\section*{Hopping energy and impurity potential from one bound level}

\subsection*{The problem}

A substitutional impurity in a two-dimensional transistor channel binds an electron below the conduction band. Suppose an electronic-structure calculation gives the depth $B$ of the level below the band edge and the probability $Z$ of finding the electron on the impurity site:
\begin{equation}
B=(0.205\pm 0.005)\ \mathrm{eV},\qquad Z=0.52\pm 0.01.
\end{equation}
These values are made for the exercise, and their errors are independent standard deviations. We model the channel as a square lattice and seek its hopping energy $t$, the impurity potential $U$ and their errors. We then ask whether the same parameters would bind an electron in three dimensions.

\subsection*{The bound-state condition}

Take one electron on an infinite chain, square lattice or simple cubic lattice ($d=1,2,3$), with one orthonormal orbital per site and nearest-neighbour hopping $-t$, where $t>0$. The impurity shifts the energy of site $0$ alone, by $U<0$. The amplitudes obey the difference equation
\begin{equation}
-t\sum_{n'\ \mathrm{next\ to}\ n}\psi_{n'}+U\delta_{n0}\psi_0=E\psi_n .
\end{equation}
With unit lattice spacing, the host Hamiltonian $H_0$ has the band $\varepsilon(\mathbf k)=-2t\sum_{j=1}^d\cos k_j$, whose lower edge is $-2dt$. Below this edge define $G=(E-H_0)^{-1}$, with the site element
\begin{equation}
G_{00}(E)=\int_{[-\pi,\pi]^d}\frac{d^dk}{(2\pi)^d}\,\frac{1}{E-\varepsilon(\mathbf k)} .
\end{equation}
The difference equation becomes $|\psi\rangle=U\psi_0\,G|0\rangle$. Projection on site $0$ gives the Koster--Slater condition, and normalisation, with $G^2=-dG/dE$, gives the weight $Z=|\psi_0|^2$:
\begin{equation}\label{eq:ks}
1=U\,G_{00}(E),\qquad Z=-\frac{1}{U^2\,G_{00}'(E)} .
\end{equation}
As $E$ rises from $-\infty$ to the edge, $G_{00}$ falls monotonically from zero. Hence there is one bound state if $|U G_{00}|$ exceeds $1$ as the edge is approached, and none below the band otherwise.

\subsection*{Binding in one, two and three dimensions}

For the chain, $G_{00}=-1/\sqrt{E^2-4t^2}$ diverges at the edge, so every $U<0$ binds, with $|E|=\sqrt{4t^2+U^2}$.

For the square lattice, the chain result performs one of the two integrals, and the other is elliptic:
\begin{equation}\label{eq:square}
G_{00}=\frac{2K(m)}{\pi E},\qquad
G_{00}'=-\frac{2\mathcal E(m)}{\pi E^2(1-m)},\qquad
m=\frac{16t^2}{E^2}.
\end{equation}
Here $K$ and $\mathcal E$ are the integrals of $(1-m\sin^2\theta)^{-1/2}$ and $(1-m\sin^2\theta)^{1/2}$ over $0\le\theta\le\pi/2$, and $E=-4t-B$. For $B\ll t$ we have $1-m\simeq B/2t$ and $K\simeq\frac12\ln[16/(1-m)]$, so $G_{00}\simeq-\ln(32t/B)/(4\pi t)$. This too diverges, and every $U<0$ binds:
\begin{equation}\label{eq:weak}
B\simeq 32t\,e^{-4\pi t/|U|}\qquad(|U|\ll t).
\end{equation}

For the simple cubic lattice, averaging the square-lattice function over the third wave number gives a finite edge value, $G_{00}(-6t)=-W/6t$, with Watson's integral
\begin{equation}
W=\frac{6}{\pi^2}\int_0^\pi K\!\left(\frac{4}{(3-\cos k)^2}\right)\frac{dk}{3-\cos k}=1.5164.
\end{equation}
Binding therefore requires $|U|>6t/W=3.96\,t$.

\subsection*{Inverting the data}

Inserting \eqref{eq:square} into \eqref{eq:ks} eliminates both energy scales from the weight:
\begin{equation}\label{eq:weight}
Z=\frac{2(1-m)K^2}{\pi\mathcal E}.
\end{equation}
To see that this fixes $m$ uniquely, let $M_n$ be the zone average of $(\varepsilon-E)^{-n}$. Then $1/|U|=M_1$ and $Z=M_1^2/M_2$. At fixed $t$, the Cauchy--Schwarz inequality gives
\begin{equation}
\frac{dZ}{d|E|}=\frac{2M_1(M_1M_3-M_2^2)}{M_2^2}>0 .
\end{equation}
Thus $Z$ rises monotonically from $0$ at $m\to1$ to $1$ at $m\to0$.

Solving \eqref{eq:weight} numerically gives $m=0.8219$. With $b=B/t$ and $u=|U|/t$, the rest follows in order:
\begin{equation}
b=\frac{4}{\sqrt m}-4=0.412,\qquad
u=\frac{\pi(4+b)}{2K}=3.00,\qquad
t=\frac Bb,\qquad U=-ut .
\end{equation}
The weight sets the ratio $u$, and the depth sets the energy scale.

\subsection*{Carrying the errors through}

We work to first order in the data errors. Logarithmic differentiation of \eqref{eq:weight} gives the sensitivity
\begin{equation}
S=\frac{d\ln Z}{d\ln b}
=(1-\sqrt m)\left[\frac{2(1-\mathcal E/K)}{1-m}+1-\frac{K}{\mathcal E}\right]=0.429.
\end{equation}
Differentiating $1/|U|=M_1$ at fixed $t$ gives $du/db=M_2/M_1^2=1/Z$, so
\begin{equation}
\eta=\frac{d\ln u}{d\ln b}=\frac{b}{Zu}=0.264.
\end{equation}
Since $\delta\ln b=\delta\ln Z/S$, small changes in the data produce
\begin{equation}
\delta\ln t=\delta\ln B-\frac{\delta\ln Z}{S},\qquad
\delta\ln|U|=\delta\ln B-(1-\eta)\frac{\delta\ln Z}{S}.
\end{equation}
Write $p=\sigma_B/B=2.4\,\%$ and $q=\sigma_Z/(SZ)=4.5\,\%$, where $\sigma$ denotes a standard deviation. Independent errors add in quadrature:
\begin{equation}
\frac{\sigma_t}{t}=\sqrt{p^2+q^2},\qquad
\frac{\sigma_U}{|U|}=\sqrt{p^2+(1-\eta)^2q^2},\qquad
\frac{\sigma_u}{u}=\eta q .
\end{equation}
The parameters of the model are therefore
\begin{equation}
t=(0.497\pm 0.025)\ \mathrm{eV},\qquad
U=(-1.49\pm 0.06)\ \mathrm{eV}.
\end{equation}
The errors of $t$ and $|U|$ have the correlation coefficient
\begin{equation}
\rho=\frac{p^2+(1-\eta)q^2}{(\sigma_t/t)(\sigma_U/|U|)}=0.990.
\end{equation}
They largely cancel in the ratio $u$, which is known to $1.2\,\%$, against $5.1\,\%$ for $t$ and $4.1\,\%$ for $|U|$.

\subsection*{Consequences}

Because $q>p$, the weight contributes more to the error of $t$ than the depth does. For a very deep level, $m\to0$ and $S\simeq m/2$, so a fixed error in $Z$ is amplified without bound: a state confined to one site carries little information about hopping.

At the inferred parameters, the weak-potential formula \eqref{eq:weak} gives a depth of $0.241$~eV. This exceeds the datum by more than $3\sigma_B$, so these data call for the elliptic form \eqref{eq:square}.

Finally, $u=3.00\pm 0.04$ lies below the cubic threshold $3.96$ by more than ten standard deviations. The impurity that traps an electron in the two-dimensional model would bind none in a simple cubic lattice with the same $t$ and $U$.

The three lattices are compared in the figure by the strength $u$ that each needs to bind a level at depth $b$ below its own band edge. As $b\to0$, the chain and square-lattice curves fall to zero, the latter only logarithmically, while the cubic curve levels off at $3.96$, above the inferred $u=3.00$. The weak-potential formula \eqref{eq:weak} follows the square-lattice curve for shallow levels but already lies slightly below it at the inferred $b=0.412$, and the gap widens for deeper levels.

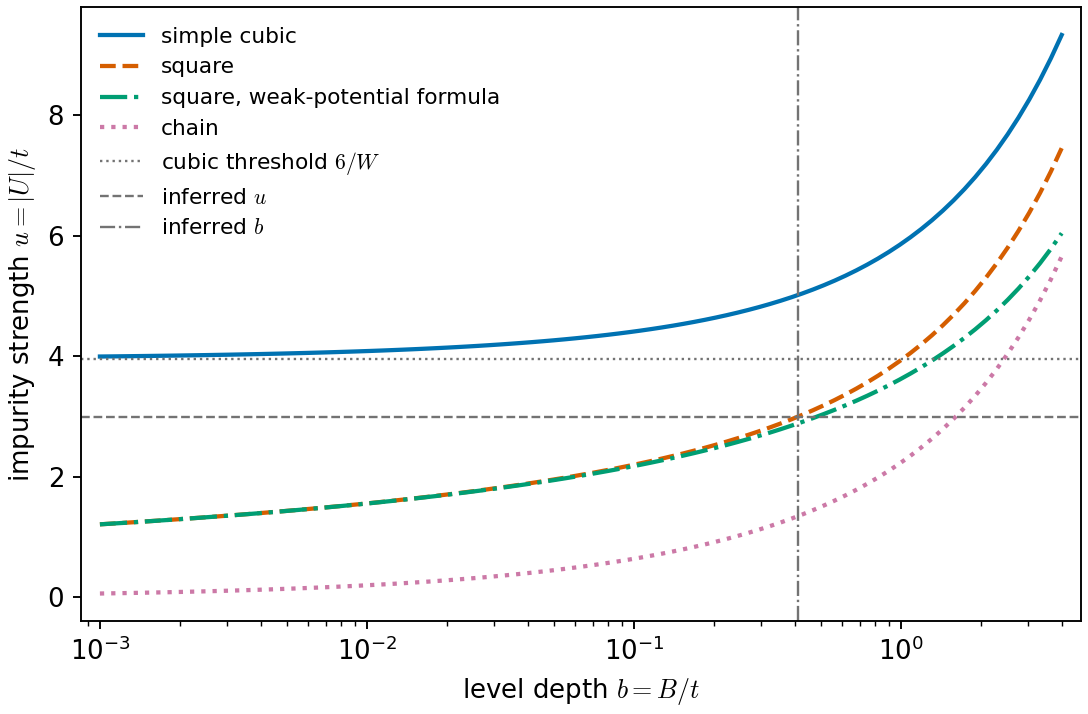

